# Two-dimensional melting of pancake lattices: limits and scaling

**Model.** Superconducting layers with spacing $s$, field $B$ normal to them, SI units. The parameters stand for a model of Bi$_2$Sr$_2$CaCu$_2$O$_8$ and are all assumed: $s=$ 1.5 nm, in-plane penetration depth $\lambda_0=$ 200 nm at $T=0$, anisotropy $\gamma=\lambda_c/\lambda=$ 200, $T_c=$ 90 K, core radius $\xi=$ 2 nm, softening factor $A=$ 0.6.

Definitions:
$$\varepsilon_\ell=\frac{\Phi_0^2}{4\pi\mu_0\lambda^2},\quad n=\frac{B}{\Phi_0},\quad a^2=\frac{2}{\sqrt3\,n},\quad B_{2D}=\frac{\Phi_0}{(\gamma s)^2},\quad \beta=\frac{B}{B_{2D}}.$$

Premises: $s\ll\lambda$, and London theory with $B\ll\Phi_0/(2\pi\xi^2)=$ 82.3 T.

## 1. Dimensional analysis

- Decoupled layers: pancakes in one layer interact by $-2\varepsilon_\ell s\ln r$.
- Rescaling $r$ adds a constant to this energy. Density therefore sets no energy scale.
- Hence $k_BT_m=C\,\varepsilon_\ell s$ with a pure number $C$. At fixed $\lambda$, $T_m\propto s\lambda^{-2}B^0$.
- Josephson coupling adds the parameter $\beta$.

## 2. The number $C$

**Shear.** At fixed density, with a neutralising background, a lattice of cell ratio $\tau$ has energy per pancake
$$u=-\varepsilon_\ell s\,\ln\!\big(\sqrt{\mathrm{Im}\,\tau}\,|\eta(\tau)|^2\big)+\text{const},$$
where $\eta$ is the Dedekind function. A shear $g$ takes the triangular lattice from $\tau=e^{i\pi/3}$ to $\tau+g\sqrt3/2$. Then $u''(0)=\varepsilon_\ell s/4$, so
$$c_{66}=\frac{n\varepsilon_\ell}{4}=\frac{\Phi_0B}{16\pi\mu_0\lambda^2}.$$

**Unbinding.** A dislocation with Burgers vector $a$ in a region of size $L$ has free energy
$$F=\Big(\frac{Ka^2}{8\pi}-2k_BT\Big)\ln\frac La,\qquad K=4c_{66}s\Big(1-\frac{c_{66}}{c_{11}}\Big).$$
$F$ changes sign at $k_BT=Ka^2/(16\pi)$.

**Softening.** Bound dislocation pairs add a compliance $\delta>0$, so $K_R^{-1}=K^{-1}+\delta$. At melting $K_R=AK$, with $A=1/(1+K\delta)<1$. For $c_{66}/c_{11}\to0$:
$$\boxed{k_BT_m=\frac{A\,\varepsilon_\ell s}{8\sqrt3\,\pi}}$$

## 3. Regimes and leading corrections

**Pair compliance $K\delta$.** Small: $A\simeq1-K\delta$. Large: $A\simeq1/(K\delta)$. The two leading forms, $1$ and $1/(K\delta)$, cross at $K\delta=1$.

**Compressibility.** The logarithmic interaction has Fourier transform $4\pi\varepsilon_\ell s/k^2$. At small $k$ this gives $c_{11}=4\pi\varepsilon_\ell n^2/k^2$, hence
$$\frac{c_{66}}{c_{11}}=\frac{k^2}{16\pi n}\to0\quad(k\to0).$$
- Large region: with $k=2\pi/L$, $T_m$ is lowered by the fraction $\sqrt3\pi a^2/(8L^2)$. For $L=$ 1 μm at 1 T this is 0.0016.
- Opposite limit: $c_{11}\to c_{66}$ sends $K$ to zero.

**Penetration depth.** Assume $\lambda^{-2}(T)=\lambda_0^{-2}(1-T^2/T_c^2)$. Let $T_0$ be the boxed result evaluated with $\lambda_0$, and set $\theta=T_0/T_c$, $t=T_m/T_c$. Then $t=\theta(1-t^2)$:
$$t=\frac{\sqrt{1+4\theta^2}-1}{2\theta}\simeq\begin{cases}\theta-\theta^3,&\theta\ll1\\ 1-1/(2\theta),&\theta\gg1.\end{cases}$$
The leading forms cross at $\theta=1$. With the other parameters fixed, this means $\lambda_0=$ 67.1 nm.

**Field.** Compare tilt with shear, keeping the bulk London tilt modulus and omitting single-vortex terms:
$$c_{44}=\frac{B^2/\mu_0}{1+\gamma^2\lambda^2k^2+\lambda^2Q^2}.$$
At the zone edge $Q^2=4/s^2$ and $k^2=4\pi n$. For $s\ll\lambda$:
$$\mathcal R=\frac{c_{44}Q^2}{c_{66}k^2}=\frac{4}{1+\pi\beta}\simeq\begin{cases}4(1-\pi\beta),&\beta\ll1\\ \dfrac{4}{\pi\beta}\Big(1-\dfrac1{\pi\beta}\Big),&\beta\gg1.\end{cases}$$
$\mathcal R=1$ at $B_\times=3B_{2D}/\pi$, so the crossover is of order $B_{2D}$.

The comparison of tilt with shear at the zone edge is plotted as $\mathcal R$ against $B$, with $s=$ 1.5 nm and $\gamma=$ 200 held fixed, together with the leading forms $4$ and $4/(\pi\beta)$. The full ratio leaves the low-field plateau, passes through 1 at $B_\times$ and approaches the $1/B$ line from below.

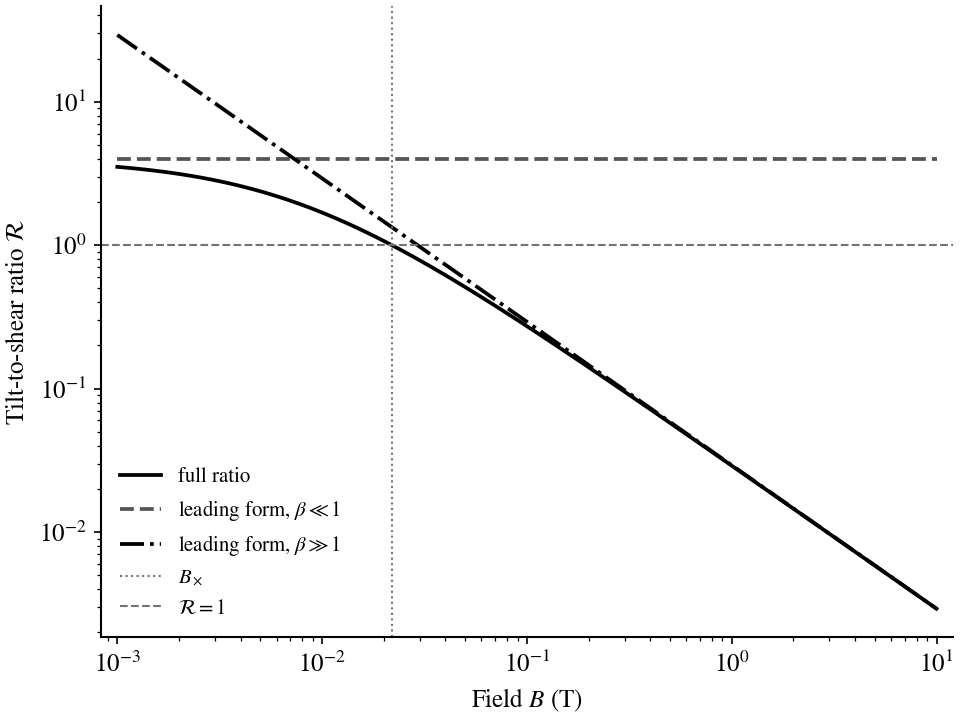

**Approach to independent layers.** For $\beta\gg1$ and smaller $k$, as long as $k\gg2/(\gamma s)$, the same ratio is $(k_\times/k)^4$ with $(k_\times a)^4=256\pi/(3\beta)$. Coupling wins beyond the wavelength
$$\Lambda=\frac{2\pi}{k_\times},\qquad \frac{\Lambda}{a}=2\pi\Big(\frac{3\beta}{256\pi}\Big)^{1/4}.$$
Just above the decoupled melting point, KTHNY theory gives the correlation length $\xi_+=a\exp\{c\,[T_m/(T-T_m)]^{\nu}\}$ with $c,\nu>0$. Take coupled melting to occur at $\xi_+=\Lambda$:
$$\frac{T-T_m}{T_m}=\Big[\frac{c}{\ln(\Lambda/a)}\Big]^{1/\nu}.$$
The shift is upward and vanishes logarithmically as $\beta\to\infty$. The boxed result is this limit.

## 4. Numbers for the model

- $B_{2D}=$ 23.0 mT and $B_\times=$ 21.9 mT. Both lie below 1 T.
- $\varepsilon_\ell s/k_B=$ 735 K at $T=0$.
- $T_0=$ 10.1 K, so $\theta=$ 0.113.
- With $\lambda(T)$ included, the decoupled limit is $T_m=$ 10.0 K.

| $B$ (T) | $a$ (nm) | $\beta$ | $\mathcal R$ | $\Lambda/a$ |
|---|---|---|---|---|
| 1 | 48.9 | 43.5 | 0.0290 | 3.99 |
| 10 | 15.5 | 435 | 0.00292 | 7.09 |

From the first row to the second, $\mathcal R$ falls nearly as $1/B$, while $\Lambda/a$ grows as $B^{1/4}$. Zone-edge shear thus decouples faster than the logarithmic shift of melting disappears.